# Coherent conductance of a disordered $\nu=2/3$ edge segment

## Statement

A segment of a $\nu=2/3$ edge joins two leads. It carries a right-moving mode 1 of conductance $e^2/h$ and a left-moving mode 2 of conductance $e^2/3h$. The modes do not interact in the leads. In the segment they interact, and disorder transfers electrons between them. Let $g$, in units of $e^2/h$, be the current transmitted per volt on the left reservoir, with the right reservoir grounded.

1. **Clean segment.** Without intermode tunnelling, $g=1$ for every stable interaction in the segment.
2. **Rotation by $\pi$.** At the SU(2)-symmetric point, disorder rotates the neutral current. If the net rotation is by $\pi$ about an axis perpendicular to $z$, where $z$ labels the difference of the modes, then
$$g=\tfrac12 ,\qquad I=\frac{e^2}{2h}\,V .$$
3. **Range.** For other net rotations $\tfrac12\le g\le 1$.
4. **Hall bar.** With an upper edge $g_u$ and a lower edge $g_l$, the two-terminal conductance is
$$G=\frac{e^2}{h}\left(g_u+g_l-\tfrac23\right),\qquad \frac{e^2}{3h}\le G\le\frac{4e^2}{3h}.$$

The lower limit belongs to two edges rotated by $\pi$, the upper limit to two clean edges. Complete relaxation of the neutral current gives $g=\tfrac23$ on each edge and $G=2e^2/3h$.

## Model and conventions

The segment occupies $0<x<L$, and currents are positive to the right. The charge unit is $e>0$, with the sign of voltage chosen so that a positive voltage injects a positive current. The densities are $\rho_i=\partial_x\phi_i/2\pi$, with

$$[\phi_i(x),\phi_j(y)]=i\pi\,(K^{-1})_{ij}\,\mathrm{sgn}(x-y),\qquad K=\mathrm{diag}(1,-3).$$

The total charge density is $e(\rho_1+\rho_2)$. The lead Hamiltonian density is $\pi\hbar(v_1\rho_1^2+3v_2\rho_2^2)$, which makes mode 1 move right and mode 2 left.

The particle current is $j_i=-(\partial_t\phi_i)_0/2\pi$, where $(\ldots)_0$ keeps only the commutator with the density part of the Hamiltonian. The fields $\phi_i$ are continuous at the interfaces. Tunnelling is absent there, so its contribution to $\partial_t\phi_i$ is continuous, and each $j_i$ is continuous too. Write $J_i$ for the mean of $ej_i$ in a steady state. The reservoirs fix the incoming currents:

$$J_1(0)=\frac{e^2}{h}V_L,\qquad J_2(L)=-\frac{e^2}{3h}V_R. \tag{1}$$

In the segment define

$$\phi_c=\sqrt{\tfrac32}\,(\phi_1+\phi_2),\qquad \phi_\sigma=\frac{\phi_1+3\phi_2}{\sqrt2}.$$

Their commutators have coefficients $+1$ and $-1$, and the cross term vanishes. Thus $\phi_c$ moves right and $\phi_\sigma$ moves left when the Hamiltonian contains no product $\partial_x\phi_c\,\partial_x\phi_\sigma$. This absence defines the SU(2)-symmetric point:

$$H=\frac{\hbar}{4\pi}\int dx\left[v_c(\partial_x\phi_c)^2+v_\sigma(\partial_x\phi_\sigma)^2\right]+\hbar\int dx\,\boldsymbol\Omega(x)\cdot\mathbf S(x).$$

Here $S^z=(\rho_1+3\rho_2)/2$ and $S^x\pm iS^y=e^{\pm i\sqrt2\phi_\sigma}/2\pi a$, with short-distance cutoff $a$. The operator $e^{i\sqrt2\phi_\sigma}=e^{i(\phi_1+3\phi_2)}$ moves one electron from mode 1 to mode 2. The static vector $\boldsymbol\Omega$ contains the random tunnelling amplitude and the random potential difference, and it vanishes at both ends.

### The net rotation

The components of $\mathbf S$ obey the SU(2) current algebra, whose commutator contains a spin term and a c-number term. The equation of motion is therefore

$$\partial_t\mathbf S-v_\sigma\partial_x\mathbf S=\boldsymbol\Omega\times\mathbf S+\kappa\,\partial_x\boldsymbol\Omega ,$$

where $\kappa$ is a constant from the c-number term. Put $\mathbf S'=\mathbf S+(\kappa/v_\sigma)\boldsymbol\Omega$. Since $\boldsymbol\Omega$ is static and $\boldsymbol\Omega\times\boldsymbol\Omega=0$,

$$\partial_t\mathbf S'-v_\sigma\partial_x\mathbf S'=\boldsymbol\Omega\times\mathbf S'.$$

This is precession along the left-moving path. At the ends $\mathbf S'=\mathbf S$, hence

$$\mathbf S(0,t)=\mathcal R\,\mathbf S(L,t-L/v_\sigma),\qquad \mathcal R\in SO(3). \tag{2}$$

Near an end, $(\partial_t\phi_\sigma)_0=v_\sigma\partial_x\phi_\sigma$, so the neutral combination of currents is

$$j_n\equiv j_1+3j_2=-2v_\sigma S^z. \tag{3}$$

Let $r=\mathcal R_{zz}$. For a rotation by $\pi$ about an axis perpendicular to $z$, $r=-1$. The rows of $\mathcal R$ are unit vectors, so the other entries of the $z$ row vanish. Equation (2) then becomes the operator relation

$$j_n(0,t)=-j_n(L,t-L/v_\sigma). \tag{4}$$

### From one segment to a Hall bar

At $V_L=V_R=V$ the edge is in equilibrium at a shifted chemical potential. Its mode currents are $e^2V/h$ and $-e^2V/3h$, and their sum is $2e^2V/3h$. Linear response therefore has the form

$$I=\frac{e^2}{h}\left[gV_L-\left(g-\tfrac23\right)V_R\right]. \tag{5}$$

In a Hall bar with source voltage $V_S$ on the left and drain voltage $V_D$ on the right, the upper edge follows (5) with $V_L=V_S$ and $V_R=V_D$. On the lower edge all directions are reversed, so its current to the left is $(e^2/h)[g_lV_D-(g_l-\frac23)V_S]$. Subtracting it from the upper current gives

$$I=\frac{e^2}{h}\left(g_u+g_l-\tfrac23\right)(V_S-V_D).$$

This is statement 4 once the range of $g$ is known.

## First derivation: matching the currents

### Clean segment

Without tunnelling, the charge of each mode is conserved separately. In a steady state $J_1$ and $J_2$ are then independent of $x$, whatever density interaction acts in the segment. For $V_R=0$, equation (1) gives $J_2=0$ and $J_1=e^2V_L/h$ everywhere. Hence $g=1$.

### Rotated segment

Measure currents in units of $e^2/h$ times volts, and let $A=J_1(L)$ and $B=J_2(0)$ be the outgoing currents. Charge conservation gives

$$V_L+B=A-\tfrac13V_R. \tag{6}$$

For $r=-1$, the mean of (4) supplies the second condition. For general $r$, the mean of (2) supplies it if the transverse components entering at $x=L$ have zero mean. In both cases

$$V_L+3B=r\,(A-V_R). \tag{7}$$

Insert $B=A-V_R/3-V_L$ from (6):

$$(3-r)\,A=2V_L+(1-r)V_R ,$$

$$A=\frac{2V_L+(1-r)V_R}{3-r}.$$

The total current is

$$I=A-\tfrac13V_R=\frac{2}{3-r}V_L-\frac{2r}{3(3-r)}V_R.$$

Comparison with (5) yields

$$\boxed{\,g(r)=\frac{2}{3-r}\,} \tag{8}$$

The coefficient of $V_R$ agrees, because $2/(3-r)-2/3=2r/[3(3-r)]$. At $r=-1$ the segment transmits $g=\frac12$. The function $g(r)$ increases from $\frac12$ to $1$ as $r$ runs from $-1$ to $1$, which gives the range when the transverse means vanish.

$r=\mathcal R_{zz}$ runs from $-1$ to $1$ in the plot of (8), with zero transverse means. The transmission rises ever more steeply from $\tfrac12$ towards the clean value $1$, and at $r=0$ it crosses the value $\tfrac23$ of complete relaxation.

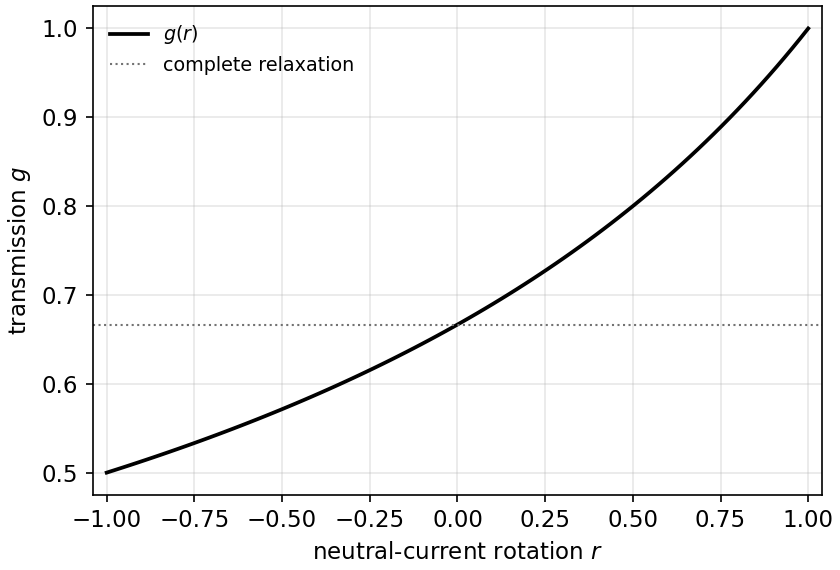

### How the steady state is reached

Set $V_R=0$. At the right interface $J_2(L)=0$, so the neutral current entering the segment equals the arriving charge current $I_k$. After rotation it reaches the left interface as $rI_k$. There $V_L+3B=rI_k$, so $B=(rI_k-V_L)/3$, and the next charge current is

$$I_{k+1}=V_L+B=\frac{2V_L+rI_k}{3}.$$

Each round trip multiplies the deviation from the fixed point by $r/3$. Since $|r|\le1$, the deviation tends to zero. Starting from $I_0=2V_L/3$,

$$I=\frac{2V_L}{3}\sum_{k=0}^{\infty}\left(\frac r3\right)^k=\frac{2V_L}{3-r}.$$

For $r=-1$ the terms alternate in sign and sum to $V_L/2$.

### The transverse components

For $|r|<1$, the condition on the transverse means has the following sufficient case. At the right interface $\sqrt2\phi_\sigma=(\phi_1+\phi_2)+2\phi_2$, where $\phi_1+\phi_2$ arrives from the segment and $\phi_2$ from the right lead. The arriving charge field depends on the incoming $\phi_2$ at times earlier by at least the round-trip time $\tau=L/v_c+L/v_\sigma$. For $k_BT\tau/\hbar\to\infty$ at fixed $\mathcal R$, clustering of the thermal lead state separates the factor $\langle e^{\pm2i\phi_2}\rangle$. This factor is zero because the operator changes the charge of the incoming mode. For $r=\pm1$ no condition on $T$ or $L$ is needed.

## Second derivation: energy and entropy

This route compares incoming and outgoing energy in the leads. It does not solve the matching equations (6) and (7).

### Energy carried by a biased mode

A chiral mode of filling $\nu$ and velocity $v$ has energy density $\pi\hbar v\rho^2/\nu$. Split $\rho=\bar\rho+\delta\rho$, where $\bar\rho$ is the mean. The cross term has zero mean. With $J=ev\bar\rho$ the mean energy current is

$$P=\frac{h}{2\nu e^2}J^2+q, \tag{9}$$

where $q$ belongs to the fluctuations $\delta\rho$. A uniform shift of density is a unitary displacement, so it leaves the entropy unchanged. By the Gibbs variational principle, $q$ at a given entropy current $s$ is smallest in a thermal state. For a chiral boson

$$q_{\rm th}=\frac{1}{2\pi}\int_0^\infty\frac{\hbar\omega\,d\omega}{e^{\hbar\omega/k_BT}-1}=\frac{\pi k_B^2T^2}{12\hbar},\qquad s=\frac{\pi k_B^2T}{6\hbar},$$

where $s$ follows from $ds=dq_{\rm th}/T$. Elimination of $T$ gives

$$q_{\rm th}=\frac{3\hbar}{\pi k_B^2}\,s^2. \tag{10}$$

This holds for both modes.

### Bound on the transmission

Let both incoming modes have temperature $T$ and entropy current $s_0$. The evolution is unitary, and the finite segment stores no entropy or energy at a steady rate. Subadditivity of entropy gives $s_1+s_2\ge2s_0$ for the outgoing modes. Since (10) is convex and increasing,

$$q_1+q_2\ge\frac{3\hbar}{\pi k_B^2}(s_1^2+s_2^2)\ge\frac{3\hbar}{\pi k_B^2}\,2s_0^2 .$$

The right side is the incoming thermal energy current. Energy conservation then requires the $J^2$ terms in (9) not to grow.

Put $V_R=0$ and $V_L=V$. In units of $e^2V/h$, the incoming current is $1$ in mode 1. Charge conservation makes the outgoing currents $g$ in mode 1 and $g-1$ in mode 2. With $\nu=1$ and $\nu=1/3$,

$$g^2+3(1-g)^2\le1 ,$$

$$2(2g-1)(g-1)\le0 ,$$

so that

$$\tfrac12\le g\le1. \tag{11}$$

This proves the range for any static closed segment that conserves charge, and so for every rotation $\mathcal R$.

### The two ends of the range

For $r=-1$, relation (4) is linear in the boson fields. The charge mode and the interfaces are linear as well. A clean segment with density interactions is also linear. The outgoing lead amplitudes at frequency $\omega$ are then linear functions of the incoming ones at the same $\omega$, and preservation of the commutators makes this map unitary.

Equal thermal occupations on the two inputs therefore become equal thermal occupations on the two outputs. The bias displaces the means alone. Hence $q_1+q_2$ is unchanged, and (11) is replaced by the equation

$$(2g-1)(g-1)=0 .$$

The sign of the neutral current selects the root. For transmission $g$, its end values are

$$J_n(0)=1+3(g-1)=3g-2,\qquad J_n(L)=g .$$

- At $g=1$ they are $1$ and $1$, with equal signs.
- At $g=\frac12$ they are $-\frac12$ and $\frac12$, with opposite signs.

In a clean segment both mode currents are uniform, so the signs are equal and $g=1$. A rotation by $\pi$ about a transverse axis reverses the sign, so

$$\boxed{\,g=\tfrac12\,}$$

## Consequences

### Currents and power at rotation by $\pi$

Let a model segment with $r=-1$ have $V_L=$ 2 × 10⁻⁵ V and $V_R=0$.

| Channel | Current magnitude / A | Energy current from bias / W |
|---|---:|---:|
| incoming, mode 1 | 7.75 × 10⁻¹⁰ | 7.75 × 10⁻¹⁵ |
| outgoing, mode 1 | 3.87 × 10⁻¹⁰ | 1.94 × 10⁻¹⁵ |
| outgoing, mode 2 | 3.87 × 10⁻¹⁰ | 5.81 × 10⁻¹⁵ |

Half of the incoming current returns through mode 2. This mode has the smaller conductance, so it carries three quarters of the outgoing energy, and the transmitted mode carries one quarter.

If the right reservoir is biased instead, (5) gives $I=+e^2V_R/6h$. A positive voltage on the right then drives charge to the right, towards the biased reservoir. This sign lowers the conductance of a Hall bar below $2e^2/3h$ when both edges are rotated by $\pi$.

| Edges | $g_u$ | $g_l$ | $Gh/e^2$ |
|---|---:|---:|---:|
| both clean | 1 | 1 | 1.33 |
| one rotated by $\pi$ | 0.500 | 1 | 0.833 |
| both rotated by $\pi$ | 0.500 | 0.500 | 0.333 |

### Random rotations

Take $\mathcal R$ uniformly distributed over $SO(3)$ and independent on the two edges. The rotated $z$ axis is then uniform on the sphere, so $r$ is uniform on $[-1,1]$. With (8),

$$\langle g\rangle=\frac12\int_{-1}^{1}\frac{2\,dr}{3-r}=\ln2,\qquad \langle g^2\rangle=\frac12\int_{-1}^{1}\frac{4\,dr}{(3-r)^2}=\frac12 .$$

Therefore

$$\frac{h}{e^2}\langle G\rangle=2\ln2-\frac23,\qquad \frac{h}{e^2}\,\delta G=\sqrt{2\left[\tfrac12-(\ln 2)^2\right]} .$$

The mean is 0.720 and the standard deviation is 0.198, both in units of $e^2/h$.

### Loss of the neutral current

Suppose inelastic processes conserve charge and reduce the mean neutral current by $e^{-L/\ell}$ between $x=L$ and $x=0$, where $\ell$ is the relaxation length. Equation (7) then holds with $r=e^{-L/\ell}$, and

$$g=\frac{2}{3-e^{-L/\ell}}\longrightarrow\frac23\qquad(L/\ell\to\infty).$$

Two such edges give $G=2e^2/3h$. A coherent sample has the same value when, for example, $r=0$ on both edges. Relaxation removes the dependence on $\mathcal R$; the value $2e^2/3h$ in a single sample does not by itself establish relaxation.

## What each route assumes

**Both routes** assume non-interacting leads, reservoirs that fix the incoming modes, charge conservation, a static segment and a steady state. For the rotated segment both take the reversal (4) from the SU(2)-symmetric Hamiltonian.

**The matching route** uses the size and sign of the neutral current in (4). It needs no equality of lead temperatures. Its formula (8) for $|r|<1$ also assumes zero transverse means at the entrance of the neutral mode, for which $k_BT\tau/\hbar\to\infty$ is a sufficient limit.

**The energy route** assumes equal lead temperatures, unitary evolution and no energy exchange with further baths. Its bound (11) requires neither SU(2) symmetry nor a condition on the transverse means. Its values at the two ends use the linearity of the field relations and the sign of the neutral current. It does not determine $g$ between the ends.